# Creep of a gain-cell storage node: temperature and write current from voltage readings

In a gain cell, a write access transistor connects the bitline to a storage node, and the node drives the gate of a read transistor. When a high level is written through an n-channel access transistor, the node is its source. We consider the case in which the transistor is in weak inversion while the node is still well below the bitline. Under the premises stated below, the node then rises in a logarithmic creep. The shape of this creep determines the transistor's temperature and, if the node capacitance is known, its current.

## The data and the problem

The node has capacitance $C_s$ = 1 fF, and the bitline is held at $V_B$ = 900 mV. Voltages are measured from the body. The clock starts when the access transistor is already in weak inversion. These node voltages were made for the exercise and are rounded to 1 mV:

| Time $t$ (ns) | 0 | 3 | 30 | 300 | 3000 |
|---|---|---|---|---|---|
| Node voltage $V$ (mV) | 520 | 532 | 574 | 638 | 707 |

The times are taken as free of error. Three independent sources of error are assumed:

- Each reading has its own independent, zero-mean error, rounding included, with standard deviation $\sigma$ = 0.5 mV.
- The voltage gain common to all readings has a relative standard deviation of 1 %.
- The capacitance has a relative standard deviation of 5 %.

**Problem.** Find the temperature $T$ and the current $I_1$ at $t=0$, with their standard errors, for the model cell defined below.

## The creep law

Write $U=kT/q$ for the thermal voltage, with $k$ Boltzmann's constant and $q$ the elementary charge. The premises are:

1. Wordline, body and bitline voltages, temperature and $C_s$ are constant.
2. The channel is long and uniform. In weak inversion its electron charge is left out of the electrostatics, so wordline and body set one surface potential along the whole channel.
3. The electrons obey Boltzmann statistics and move by diffusion.
4. The channel current is the sole current into the node, and charge is treated as continuous.

By premises 2 and 3, the electron density at a channel end held at voltage $V$ is proportional to $e^{-V/U}$. The diffusion current is proportional to the difference between the densities at the two ends, so

$$C_s\frac{dV}{dt}=I=K\left(e^{-V/U}-e^{-V_B/U}\right). \tag{1}$$

The wordline voltage and its coupling to the surface potential are contained in the constant $K$. We eliminate $K$ by requiring $I=I_1$ at the starting voltage $V_1$, and define

$$x=e^{(V-V_1)/U},\qquad X=e^{(V_B-V_1)/U},\qquad \tau=\frac{C_sU}{I_1}.$$

Equation (1) becomes linear, $\tau\,dx/dt=(X-x)/(X-1)$. With $x(0)=1$ its solution is

$$x(t)=X-(X-1)\exp\left[-\frac{t}{(X-1)\tau}\right]. \tag{2}$$

For a high bitline, $X\to\infty$, this tends to $x=1+t/\tau$, which is the creep law:

$$\boxed{V(t)=V_1+\frac{kT}{q}\ln\left(1+\frac{qI_1t}{C_skT}\right)} \tag{3}$$

For $t\ll\tau$ the node rises at the rate $r=I_1/C_s$. For $t\gg\tau$ it gains $U\ln 10$ per decade of time, whatever the value of $K$.

To bound the effect of a finite bitline voltage, put $\varepsilon=x/X=e^{-(V_B-V(t))/U}$. Up to time $t$, the quantity $\tau\,dx/dt$ lies between $1-\varepsilon$ and 1. Integration gives $(1-\varepsilon)(1+t/\tau)\le x\le 1+t/\tau$, so (3) overestimates the voltage by at most

$$\Delta_B=-U\ln(1-\varepsilon). \tag{4}$$

The bound involves the distance from the bitline to the node at time $t$, so it is to be checked at the last reading.

## Inverting three readings

The reading at $t=0$ gives $V_1$. For the other two unknowns we take the readings $V_a$ at $t_a$ = 30 ns and $V_b$ at $t_b$ = 3000 ns, and keep the remaining two as a check. Define

$$L=\ln(1+t/\tau),\qquad f=\frac{t}{t+\tau},\qquad g=L-f,$$

with subscripts $a$ and $b$ for their values at the two times. Equation (3) reads $V-V_1=UL$, so $U$ cancels from the ratio of the two rises:

$$R=\frac{V_b-V_1}{V_a-V_1}=\frac{L_b}{L_a}. \tag{5}$$

The right side depends on the single unknown $\tau$. Its logarithmic derivative is

$$\frac{d\ln (L_b/L_a)}{d\ln\tau}=\frac{D}{L_aL_b},\qquad D=f_aL_b-f_bL_a.$$

With $z=t/\tau$, the quotient $L/f=(1+z)\ln(1+z)/z$ has the derivative $[z-\ln(1+z)]/z^2$, which is positive. Hence $D>0$ for $t_b>t_a$. The right side of (5) therefore rises monotonically, from 1 as $\tau\to0$ to $t_b/t_a$ as $\tau\to\infty$, and any $R$ between these limits gives a unique $\tau$.

The data give $R$ = 3.463, and the numerical root of (5) is $\tau$ = 5.96 ns. It follows that

- $U=(V_a-V_1)/L_a$ = 30.05 mV, a late-time creep of 69.2 mV per decade;
- $T=qU/k$ = 348.7 K;
- $I_1=C_sU/\tau$ = 5.04 nA.

At the last reading, (4) gives $\Delta_B$ = 0.049 mV. This is less than a fifth of $\sigma$, which supports using (3) in place of (2).

## How the errors carry through

We work to first order in the errors. Write (3) as $V=V_1+U\ln(1+rt/U)$ and vary $V_1$, $U$ and $r$:

$$\delta V=\delta V_1+g\,\delta U+f\,U\,\delta\ln r. \tag{6}$$

At $t_a$ and $t_b$ this gives two linear equations for $\delta U$ and $U\,\delta\ln r$. Since $f_ag_b-f_bg_a=D>0$, they can be solved:

$$\delta U=\frac{(f_b-f_a)\,\delta V_1-f_b\,\delta V_a+f_a\,\delta V_b}{D},$$

$$U\,\delta\ln r=\frac{(g_a-g_b)\,\delta V_1+g_b\,\delta V_a-g_a\,\delta V_b}{D}. \tag{7}$$

The three reading errors are independent, so their contributions add in quadrature:

$$\sigma_T=\frac{q\sigma}{kD}\sqrt{(f_b-f_a)^2+f_b^2+f_a^2},$$

$$\frac{\sigma_r}{r}=\frac{\sigma}{UD}\sqrt{(g_b-g_a)^2+g_b^2+g_a^2}. \tag{8}$$

Here $f_a$ = 0.834, $f_b$ = 0.998, $g_a$ = 0.963, $g_b$ = 5.22 and $D$ = 3.40.

Errors shared by all readings act differently. The coefficients in each line of (7) sum to zero, so a common offset changes neither $T$ nor $I_1$. A common gain factor leaves $R$ and $\tau$ unchanged and multiplies $U$, $T$ and $I_1$ by that factor. The voltages depend on $I_1$ and $C_s$ through their ratio $r$, so a relative error in $C_s$ passes in full to $I_1$ and leaves $T$ unchanged.

| Source | Standard error of $T$ (K) | Relative standard error of $I_1$ (%) |
|---|---|---|
| Individual readings | 2.2 | 3.3 |
| Common gain | 3.5 | 1 |
| Capacitance | 0 | 5 |
| Sum in quadrature | 4.1 | 6.1 |

The result is **$T$ = (349 ± 4) K and $I_1$ = (5.0 ± 0.3) nA**. The gain is the largest contribution to the error in temperature, and the capacitance is the largest for the current.

The choice of times enters through $f$ and $D$. With 3 ns and 30 ns as the pair, and the same $\tau$, (8) gives $\sigma_T$ = 23 K, more than five times its value for the pair $t_a$, $t_b$ used above.

## Checking against the unused readings

Inserting (7) into (6) gives the error of a predicted voltage as $w_1\delta V_1+w_a\delta V_a+w_b\delta V_b$, where

$$w_a=\frac{fg_b-gf_b}{D},\qquad w_b=\frac{gf_a-fg_a}{D},\qquad w_1=1-w_a-w_b.$$

An unused reading has its own independent error. Its residual, reading minus prediction, therefore has the standard error $\sigma\sqrt{1+w_1^2+w_a^2+w_b^2}$. Common gain and offset errors are absorbed by the inferred parameters.

| $t$ (ns) | Reading (mV) | Prediction (mV) | Residual (mV) | Standard error (mV) |
|---|---|---|---|---|
| 3 | 532 | 532.25 | -0.25 | 0.63 |
| 300 | 638 | 638.34 | -0.34 | 0.64 |

Both residuals are smaller than their standard errors, so one logarithm describes all five readings.

The node voltage is plotted against time on a logarithmic axis, from both the creep law (3) and the full solution (2), with $V_1$ = 520 mV and the inferred $U$ = 30.05 mV and $\tau$ = 5.96 ns. Beyond the bend near $\tau$ the curves rise by 69.2 mV per decade, and they pass through the two unused readings as well as the two that fixed $U$ and $\tau$. They separate only long after the last reading, where (2) levels off at the bitline voltage $V_B$ = 900 mV while (3) keeps rising.

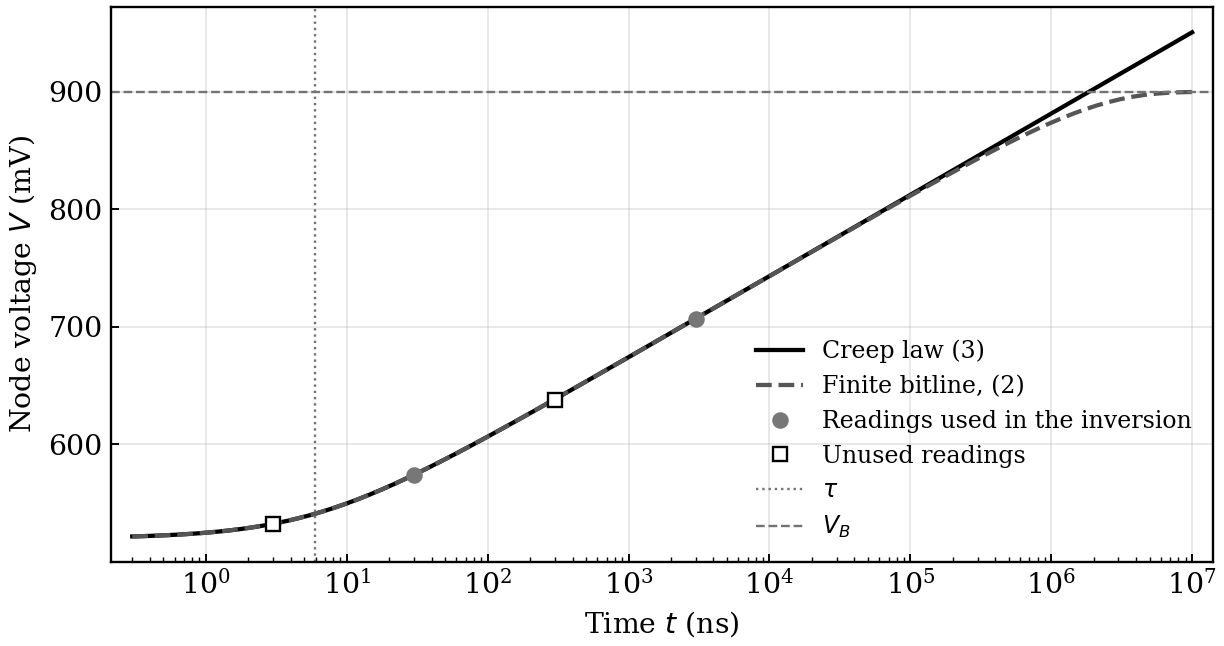

The readings were made by rounding the voltages from (2), with the assumed values $T$ = 350 K, $I_1$ = 5 nA and $V_1$ = 520 mV. The inferred temperature and current each differ from these by less than the standard error due to the individual readings.